# How the brightness of spots predicts the glow between them

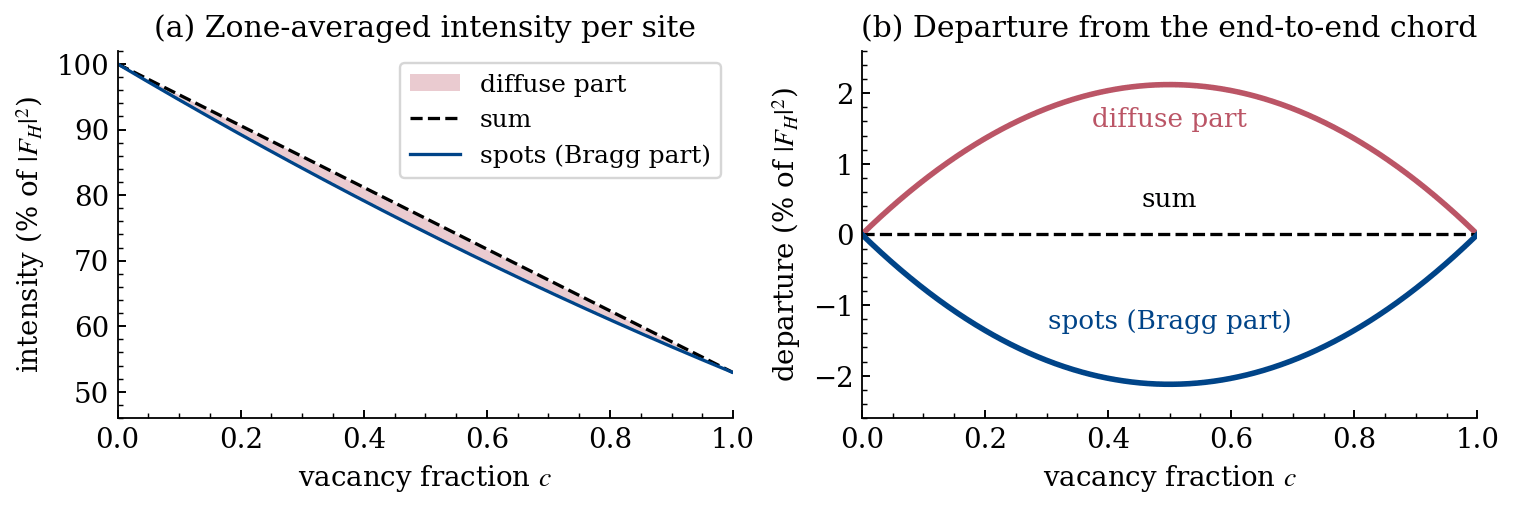

Send slow electrons at a silicon crystal whose surface is capped with hydrogen, and they come back as a pattern of sharp spots. Now remove hydrogen atoms at random. The spots stay sharp but change in brightness, and a faint glow spreads across the whole pattern. One measurement is made on the spots, the other mostly in the dark between them. Yet each contains information about the other.

The figure shows this for a simplified model of the surface. A site is one place for a hydrogen atom, together with the silicon beneath it. The atoms are held still, the electrons have a single energy, and no wave scattered at one site scatters again at another. The horizontal axis is the fraction of hydrogen atoms missing. Intensities are averaged over one repeat of the pattern, and 100 % is the value for a fully capped surface.

In panel (b), compare the blue curve with the red one. Blue shows how far the spots fall below a straight line drawn between their values at the two ends. Red is the glow. At every composition, one is as far below zero as the other is above it.

The reason is a piece of statistics. In a spot, the waves from all sites arrive in step, so its brightness is the square of the *average* wave. The total intensity, spots and glow together, is the average of the *squares*: so much from each capped site, so much from each bare one. That is a simple headcount, which is why the dashed line in panel (a) is straight. The average of the squares minus the square of the average is what statisticians call the variance. Here, the variance is the glow.

So the bend in the model's spot curve can be turned into a property of single sites. Read the depth of the blue curve at its lowest point. There half the sites are bare, and the variance is one quarter of the squared difference between the waves from a capped and a bare site. Multiply your reading by four and you should get between 8 and 9 %. The square root is about 0.29: taking away one hydrogen atom changes the wave from its site by nearly a third of its original strength. (The model's value for this change is good to about 30 %.)

The same comparison shows what the glow does not explain. Follow the solid line in panel (a) to the half-bare surface. The spots have lost about 26 of their original 100 units, but the shaded band is so thin there that only about a twelfth of the loss reappears as glow. The rest is missing from the total, because at this energy a bare site sends back less in these directions than a capped one.

Could the bend stand in for a direct measurement of the glow? In a real crystal, the vibration of the atoms produces a background of its own, roughly a hundred times stronger than the glow from one missing hydrogen in ten. A route through the spots is therefore tempting, but spot measurements alone cannot provide it. Real electron waves do pass from site to site, so two gaps close together do not act simply as two single gaps. The number of such pairs grows as the square of the missing fraction, and that bends the spot curve too. Panel (b) shows how little it takes: a shift of about 2 % of the starting brightness, halfway along, would double the bend or erase it. Measuring the spots more accurately would not separate the two effects. That takes a calculation that follows the waves between sites.

Within the model, the link also says something about how the gaps are arranged. Imagine the missing atoms gathered into bare patches much wider than the region over which the electron waves keep in step, with the underlying lattice unchanged. Almost every such region is then wholly capped or wholly bare, and contains no mixture to average over. The blue curve in panel (b) would rise to the dashed line, and the red one would sink to meet it. The spots would lose their bend and the pattern its glow, with just as much hydrogen missing as before.